# At what density does a tin plasma pass from coronal to Saha ionisation balance?

## Question

I have two formulas for the ratio of neighbouring charge states. The coronal one, $N_{z+1}/N_z=S/\alpha_r$, does not contain the electron density, while the Saha ratio falls as $1/n_e$. How do both follow from one rate equation, what fixes the three-body recombination coefficient, and at what density does one limit take over from the other?

I would like to apply the result to $\mathrm{Sn}^{10+}\to\mathrm{Sn}^{11+}$ at an electron temperature of 30 eV, in a plasma driven by a CO₂ laser of wavelength 10600 nm.

## Answer

The two limits meet at $n_x=\alpha_r/\beta$, the electron density at which radiative and three-body recombination are equally fast. Detailed balance ties $\beta$ to the ionisation coefficient and $\alpha_r$ to the photoionisation cross section, so $n_x$ can be calculated from two cross sections of the lower ion.

### Premises and notation

The formulas are in SI units, with the electron temperature $T$ expressed as an energy. The electron mass is $m$, the density of ions of charge $z$ is $N_z$, and $I$ is the energy needed to ionise $z$ to $z+1$.

1. The plasma is uniform and in a steady state, with no transport of ions in or out.
2. The free electrons form an ideal, non-degenerate, non-relativistic gas with a Maxwellian distribution.
3. The ions form an ideal gas, and $I$ is independent of density. They are heavy enough to be treated as at rest in collisions, and neighbouring charge states are given the same mass.
4. Each charge state is a single level with $g_z$ equally populated sublevels. The model thus contains no stepwise ionisation through excited levels, no autoionisation and no dielectronic recombination.
5. Emitted photons escape, so there is no photoionisation or stimulated recombination. The laser enters through the values of $n_e$ and $T$ and has no other effect.
6. The charge changes through the three processes below, each an isolated event obeying microscopic reversibility.

| Process | Reaction | Events per volume and time |
|---|---|---|
| Electron-impact ionisation | $X^{z}+e\to X^{z+1}+2e$ | $S\,n_eN_z$ |
| Radiative recombination | $X^{z+1}+e\to X^{z}+\gamma$ | $\alpha_r\,n_eN_{z+1}$ |
| Three-body recombination | $X^{z+1}+2e\to X^{z}+e$ | $\beta\,n_e^2N_{z+1}$ |

Each coefficient is an average of a collision probability over the Maxwellian. For a given pair of ions, $S$, $\alpha_r$ and $\beta$ are therefore functions of $T$ and are independent of the densities.

### 1. The steady-state ratio

The net rate at which ions pass from $z$ to $z+1$ is

$$J_z=n_e\left[S\,N_z-(\alpha_r+n_e\beta)\,N_{z+1}\right],$$

with the coefficients belonging to that pair. Each charge state exchanges ions with its two neighbours, so

$$\frac{dN_z}{dt}=J_{z-1}-J_z .$$

In the steady state $J_z=J_{z-1}$. The ladder begins at the neutral atom, which means $J_{-1}=0$, and by induction every $J_z$ vanishes. Each pair then balances separately, however many other charge states are present:

$$r\equiv\frac{N_{z+1}}{N_z}=\frac{S}{\alpha_r+n_e\beta}. \tag{1}$$

### 2. The ratio in thermal equilibrium

To find $\beta$, consider an auxiliary system: the same ions and electrons in a closed cavity, in full equilibrium with black-body radiation at temperature $T$.

The translational partition function of an electron per unit volume is

$$\frac{1}{h^3}\int_0^\infty 4\pi p^2e^{-p^2/2mT}\,dp=\frac{1}{\Lambda^3},\qquad \Lambda=\frac{h}{\sqrt{2\pi mT}} .$$

With two spin states for the electron, the ideal-gas chemical potentials are

$$\mu_e=T\ln\frac{n_e\Lambda^3}{2},\qquad \mu_z=\epsilon_z+T\ln\frac{N_z\Lambda_i^3}{g_z}.$$

Here $\epsilon_z$ is the energy of the ion's level, so that $\epsilon_{z+1}-\epsilon_z=I$, and $\Lambda_i$ is the thermal wavelength of the ions. Chemical equilibrium requires $\mu_z=\mu_{z+1}+\mu_e$. By premise 3, $\Lambda_i$ is the same on both sides and cancels. Dividing by $T$ and exponentiating gives the Saha equation:

$$\left(\frac{n_eN_{z+1}}{N_z}\right)_{\rm eq}=K(T)\equiv\frac{2g_{z+1}}{g_z}\,\frac{e^{-I/T}}{\Lambda^3}. \tag{2}$$

### 3. Detailed balance fixes the three-body coefficient

In equilibrium, microscopic reversibility makes each process balance its own inverse. The inverse of electron-impact ionisation is three-body recombination, so in the cavity

$$S\,n_eN_z=\beta\,n_e^2N_{z+1}.$$

Inserting (2) gives

$$\beta=\frac{S}{K}=S\,\frac{g_z}{2g_{z+1}}\,\Lambda^3e^{I/T}. \tag{3}$$

This relation connects two Maxwellian averages and contains neither the ion densities nor the radiation field. It therefore also holds in the open plasma, whose electrons have the same distribution, although its charge states are out of equilibrium.

### 4. The two limits and their crossing

For $n_e\beta\ll\alpha_r$, equation (1) tends to the coronal ratio. For $n_e\beta\gg\alpha_r$ it tends to $S/(n_e\beta)$, which by (3) is the Saha ratio:

$$r_{\rm cor}=\frac{S}{\alpha_r},\qquad r_{\rm Saha}=\frac{S}{n_e\beta}=\frac{K}{n_e}.$$

The first is constant in $n_e$ and the second decreases monotonically from infinity to zero, so they cross once. Equating them gives

$$\boxed{\,n_x=\frac{\alpha_r}{\beta}=\frac{\alpha_r}{S}\,\frac{2g_{z+1}}{g_z}\,\frac{e^{-I/T}}{\Lambda^3}\,} \tag{4}$$

Taking either $\alpha_r$ or $n_e\beta$ out of the denominator of (1) puts the full solution in two equivalent forms:

$$r=\frac{r_{\rm cor}}{1+n_e/n_x}=\frac{r_{\rm Saha}}{1+n_x/n_e}. \tag{5}$$

Both limiting formulas thus overestimate $r$ at every finite, nonzero density, and at $n_e=n_x$ each is too large by a factor of 2. The coronal formula exceeds $r$ by at most a fraction $\delta$ when $n_e\le\delta\,n_x$, and the Saha formula does so when $n_e\ge n_x/\delta$. The share of recombination events that are three-body is

$$\frac{n_e\beta}{\alpha_r+n_e\beta}=\frac{n_e}{n_e+n_x}. \tag{6}$$

### 5. Detailed balance fixes the radiative coefficient

Return to the cavity. It has $8\pi E^2\,dE/(hc)^3$ photon modes per unit volume in the energy interval $dE$, counting both polarisations. Each mode has the Planck occupation $f=1/(e^{E/T}-1)$.

Let $\sigma_{\rm ph}(E)$ be the photoionisation cross section of ion $z$, and let $a(E)\,dE$ be the part of $\alpha_r$ that yields photons in $dE$. Stimulated emission multiplies the recombination rate by $1+f$. Balancing recombination against photoionisation in each interval gives

$$n_eN_{z+1}\,a(E)\,(1+f)=N_z\,c\,\sigma_{\rm ph}(E)\,\frac{8\pi E^2}{(hc)^3}\,f .$$

Now use $f/(1+f)=e^{-E/T}$, replace $n_eN_{z+1}/N_z$ by $K$, and integrate from the threshold $E=I$:

$$\alpha_r=\frac{\Gamma}{K},\qquad \Gamma\equiv\frac{8\pi}{h^3c^2}\int_I^\infty E^2\sigma_{\rm ph}(E)\,e^{-E/T}\,dE. \tag{7}$$

The coefficient $\alpha_r$ describes spontaneous capture from a Maxwellian, so (7) carries over to the open plasma just as (3) does. Dividing (7) by (3) cancels $K$, and with it the explicit statistical weights:

$$n_x=\frac{\Gamma}{S}. \tag{8}$$

### 6. A closed form for model cross sections

Equations (1) to (8) rest on premises 1 to 6. To evaluate them, add a seventh premise: above threshold, the cross sections for impact ionisation by an electron of energy $\varepsilon$ and for photoionisation have the shapes

$$\sigma_{\rm ion}(\varepsilon)=\sigma_c\,\frac{\ln(\varepsilon/I)}{\varepsilon/I},\qquad \sigma_{\rm ph}(E)=\sigma_0\left(\frac{I}{E}\right)^3,$$

and both vanish below it. These are the Lotz and Kramers forms, with constant scales $\sigma_c$ and $\sigma_0$. Define

$$u=\frac{I}{T},\qquad E_1(u)=\int_1^\infty\frac{e^{-ux}}{x}\,dx .$$

The coefficient $S$ is the average of $\sigma_{\rm ion}v$, with $v=\sqrt{2\varepsilon/m}$, over the normalised distribution $2\sqrt{\varepsilon/\pi}\;T^{-3/2}e^{-\varepsilon/T}$. Substituting $x=\varepsilon/I$,

$$S=\sqrt{\frac{8}{\pi mT^3}}\int_I^\infty\varepsilon\,\sigma_{\rm ion}\,e^{-\varepsilon/T}d\varepsilon=\sqrt{\frac{8}{\pi mT^3}}\;\sigma_cI^2\int_1^\infty e^{-ux}\ln x\,dx .$$

Integrate by parts. The boundary term vanishes at both ends, and the last integral becomes $E_1(u)/u$. Hence

$$S=\sqrt{\frac{8}{\pi mT}}\;\sigma_cI\,E_1(u). \tag{9}$$

In (7) the integrand is $\sigma_0I^3e^{-E/T}/E$, so the substitution $x=E/I$ gives

$$\Gamma=\frac{8\pi\sigma_0I^3}{h^3c^2}\,E_1(u). \tag{10}$$

The exponential integral cancels in the quotient (8). Using $\sqrt{\pi mT/8}=h/(4\Lambda)$ and the threshold wavelength $\lambda_I=hc/I$,

$$\boxed{\,n_x=\frac{8\pi I^2}{h^3c^2}\,\frac{\sigma_0}{\sigma_c}\sqrt{\frac{\pi mT}{8}}=\frac{\sigma_0}{\sigma_c}\,\frac{2\pi}{\lambda_I^2\,\Lambda}\,} \tag{11}$$

At a fixed ratio of cross sections, $n_x\propto I^2\sqrt{T}$. The factor $e^{-I/T}$ displayed in (4) has been compensated by the temperature dependence of $\alpha_r/S$.

### 7. Numerical illustration: Sn¹⁰⁺ to Sn¹¹⁺

Represent the pair by a model ion with these assumed parameters:

- an ionisation energy $I$ = 230 eV;
- cross-section scales $\sigma_c$ = 3 × 10⁻¹⁸ cm² and $\sigma_0$ = 5 × 10⁻¹⁹ cm²;
- weights $g_{10}$ = 210 and $g_{11}$ = 120, the numbers of ways to place four and three electrons in the ten states of a d subshell, treated as degenerate.

The results below belong to this model and are not measured properties of tin. At $T$ = 30 eV they are:

| Quantity | Obtained from | Value |
|---|---|---|
| $u$ | $I/T$ | 7.67 |
| $\Lambda$ | $h/\sqrt{2\pi mT}$ | 0.126 nm |
| $\lambda_I$ | $hc/I$ | 5.39 nm |
| $K$ | (2) | 2.65 × 10²⁰ cm⁻³ |
| $S$ | (9) | 4.61 × 10⁻¹³ cm³/s |
| $\alpha_r$ | (7) and (10) | 4.95 × 10⁻¹³ cm³/s |
| $\beta$ | (3) | 1.74 × 10⁻³³ cm⁶/s |
| $n_x$ | (4) or (11) | 2.85 × 10²⁰ cm⁻³ |

At the crossover $n_x\Lambda^3$ = 5.8 × 10⁻⁴, far below 1, as the non-degeneracy in premise 2 requires.

For the working density, assume the critical density of the laser, at which the electron plasma frequency equals the laser's angular frequency $\omega=2\pi c/\lambda_L$. With $q_e$ the elementary charge,

$$n_c=\frac{\varepsilon_0m\omega^2}{q_e^2}.$$

For $\lambda_L$ = 10600 nm this is 9.92 × 10¹⁸ cm⁻³, so $n_c/n_x$ = 0.0348. By (6), three-body events make up 3.4 % of the recombination. By (11), $n_c$ stays below $n_x$ for any ratio $\sigma_0/\sigma_c$ above 0.0058; the assumed ratio is 0.17.

The full balance (1) gives $N_{11}/N_{10}$ = 0.899. The coronal formula gives 0.930, which is 3.5 % too high, while the Saha formula gives 26.7, too high by a factor of 29.8. At the critical density of the CO₂ laser the model pair therefore lies on the coronal side of the crossover, a factor of 28.8 below $n_x$ = **2.85 × 10²⁰ cm⁻³**.

The full ratio follows the coronal plateau at low density, drops to half of either limit at $n_x$, where the two cross, and then approaches the Saha line, which falls as $1/n_e$. The curves show $N_{11}/N_{10}$ from (1) and its two limits against $n_e$ for the model ion at a fixed $T$ = 30 eV. The critical density $n_c$ of the CO₂ laser is marked and still lies on the plateau.

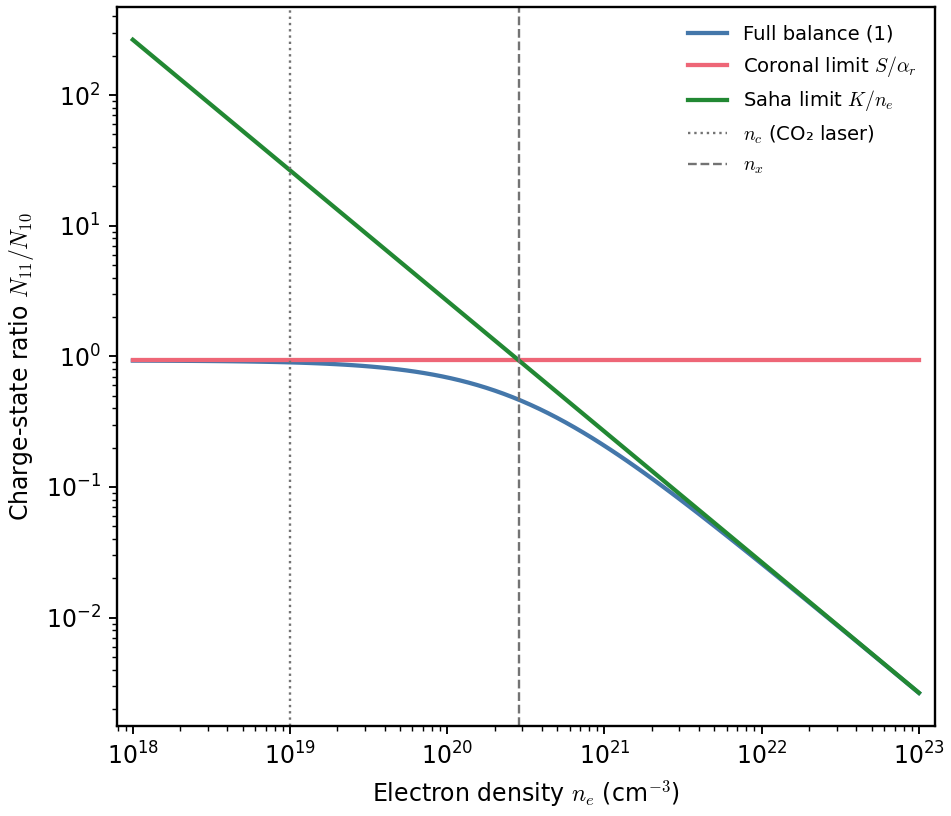

